# Edge current beside a dummy pad: the half-gap slip

A bump field and a row of dummy pads lie in one plane and are separated by an insulating gap of full width $G$ = 50 µm. How much extra current does the edge of the bump field take?

## Model and conventions

- The bump field is modelled as one continuous flat cathode, and the dummy pads as one continuous flat thief. Both extend far from the gap and are treated as half-planes.
- Nothing varies along the edge, so the problem is two-dimensional. The electrodes and the gap lie at $y=0$, the electrolyte fills $y>0$, and $x$ is measured from the gap centre.
- The distribution is primary: the conductivity $\kappa$ is uniform, and the solution next to both electrodes has the same potential, $\phi=0$.
- Current density $i$ is positive into an electrode, so $i=\kappa\,\partial\phi/\partial y$ at $y=0$. In the gap $\partial\phi/\partial y=0$.
- Far away the field is uniform: $\phi-i_\infty y/\kappa\to0$, with $i_\infty$ = 20 mA/cm².
- The distance from an electrode's edge is $s$.

## Wrong attempt: its answer is false

**This section contains the slip. Do not use its results.**

**Line 1.** For electrodes at $|x|>g$ the current density is

$$i=i_\infty\frac{|x|}{\sqrt{x^2-g^2}} .$$

**Line 2.** The gap is 50 µm wide, so $g=G$.

**Line 3.** The edge is at $x=g$, so $x=G+s$ and

$$i_{\rm wrong}(s)=i_\infty\frac{G+s}{\sqrt{s(s+2G)}} .$$

**Line 4.** Integrating from the edge to $s=b$ gives $i_\infty\sqrt{b(b+2G)}$. Subtracting the uniform share $i_\infty b$ and letting $b\to\infty$ leaves an excess of $i_\infty G$ per unit length of edge.

**Wrong answer:** at $s$ = 5 µm the current density is 48.0 mA/cm², and each electrode collects an excess of 10 mA per metre of edge.

## The symptom: too much current arrives

Add the two excesses. The attempt has the cathode and the thief together collecting $2i_\infty G$ beyond their uniform shares. Charge conservation allows half of that, as a large semicircle of radius $R$ around the gap centre shows.

The uniform part of the field sends through this arc the current

$$\int_0^\pi i_\infty\sin\theta\,R\,d\theta=2Ri_\infty .$$

The remaining potential, $u=\phi-i_\infty y/\kappa$, vanishes on both electrodes and at infinity. Outside the gap's radius it is therefore a series of terms $r^{-n}\sin n\theta$ with $n\ge1$. Its current density on the arc falls at least as fast as $R^{-2}$, while the arc's length grows as $R$. Its contribution to the total current tends to zero.

Inside the arc the electrodes have a combined width $2R-G$, and no current enters the gap. Their combined excess is therefore

$$2Ri_\infty-(2R-G)i_\infty=i_\infty G .$$

By mirror symmetry each electrode receives $i_\infty G/2$: the current that a uniform flux would bring to half the gap. The attempt gives twice this.

## The faulty line

**Line 2 is wrong.** In line 1 the electrodes begin at $x=\pm g$, so the gap is $2g$ wide. The correct reading is

$$2g=G,\qquad g=\frac G2 ,$$

which gives $g$ = 25 µm. Lines 3 and 4 are sound algebra applied to a gap of width $2G$.

## Mended derivation

**1. Find the potential.** Put $z=x+\mathrm{i}y$ (upright $\mathrm{i}$ is the imaginary unit) and take

$$\phi=\frac{i_\infty}{\kappa}\,\mathrm{Im}\,f(z),\qquad f(z)=\sqrt{z^2-g^2},$$

with the branch that approaches $z$ at infinity. Since $f$ is analytic for $y>0$, $\phi$ satisfies Laplace's equation there. Now check the boundaries:

- On the electrodes, $f$ is real, so $\phi=0$.
- In the gap, $f=\mathrm{i}\sqrt{g^2-x^2}$. The derivative $f'=z/f$ is then imaginary. Because $\partial(\mathrm{Im}f)/\partial y=\mathrm{Re}f'$, the normal current is zero.
- Far away, $f-z=-g^2/(f+z)\to0$, as the uniform far field requires.

The solution is unique among potentials that stay bounded at the edges. The difference of two such solutions has zero value on the electrodes, zero normal derivative in the gap and no far field. Green's identity then makes its squared gradient integrate to zero, so the difference is zero.

**2. Take the normal derivative.** On the electrodes $\mathrm{Re}f'=|x|/\sqrt{x^2-g^2}$, hence

$$i(x)=i_\infty\frac{|x|}{\sqrt{x^2-g^2}},\qquad |x|>g=\frac G2 .$$

**3. Measure from the edge.** With $|x|=G/2+s$,

$$i(s)=i_\infty\frac{G/2+s}{\sqrt{s(s+G)}} .$$

**4. Integrate.** The numerator is half the derivative of $s(s+G)$, so

$$\int_0^b i\,ds=i_\infty\sqrt{b(b+G)} .$$

The density diverges at the edge, but the collected current is finite. The mean over a border strip of width $b$ is

$$\bar i=i_\infty\sqrt{1+\frac Gb} .$$

**5. Check the excess.** Subtract the uniform share:

$$i_\infty\left[\sqrt{b(b+G)}-b\right]=\frac{i_\infty Gb}{\sqrt{b(b+G)}+b}\;\longrightarrow\;\frac{i_\infty G}{2}\quad(b\to\infty).$$

This is the value demanded by charge conservation. It is an excess, added to the current $i_\infty b$ that the strip would collect in a uniform field.

## Size of the error for the bump field

Let $s_\tau$ be the width of the border in which $i$ exceeds $i_\infty$ by more than a fraction $\tau$. Since $i$ falls steadily with $s$, setting $i=(1+\tau)i_\infty$ gives

$$s_\tau=g\left[\frac{1+\tau}{\sqrt{\tau(2+\tau)}}-1\right].$$

The table uses $\tau$ = 10 % and a strip of width $b$ = 100 µm. The wrong column replaces $g=G/2$ by $G$ in each formula.

| Quantity | Wrong | Mended | Wrong / mended |
|---|---:|---:|---:|
| Density at $s$ = 5 µm, mA/cm² | 48.0 | 36.2 | 1.33 |
| Mean density over the strip, mA/cm² | 28.3 | 24.5 | 1.15 |
| Excess per electrode, mA per metre of edge | 10 | 5 | 2 |
| Border width $s_\tau$, µm | 70.0 | 35.0 | 2 |

The factor depends on the question asked. For the local density it is

$$\frac{i_{\rm wrong}}{i}=\frac{G+s}{G/2+s}\sqrt{\frac{s+G}{s+2G}},$$

which tends to $\sqrt2$ at the edge and to 1 far from it. The total excess and the border width are proportional to $g$, so the slip doubles both.

The distance $s$ from the edge is varied in the plot of the wrong and mended current densities, with $G$ = 50 µm and $i_\infty$ = 20 mA/cm² held fixed. The wrong curve lies above the mended one throughout, and the two draw together away from the edge. The mended curve falls to the level $(1+\tau)i_\infty$, drawn for $\tau$ = 10 %, at $s$ = 35.0 µm, the wrong one only at 70.0 µm.

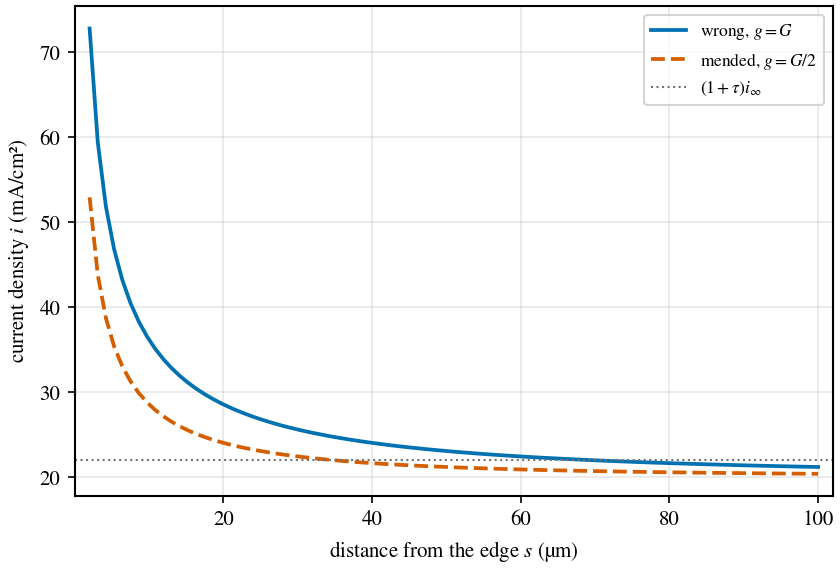

**Check before using the formula:** put $x=G/2$ into the denominator. It must vanish there, because that is where the metal begins. With $g=G$ the square root is imaginary at that point, and the slip shows before any current has been calculated.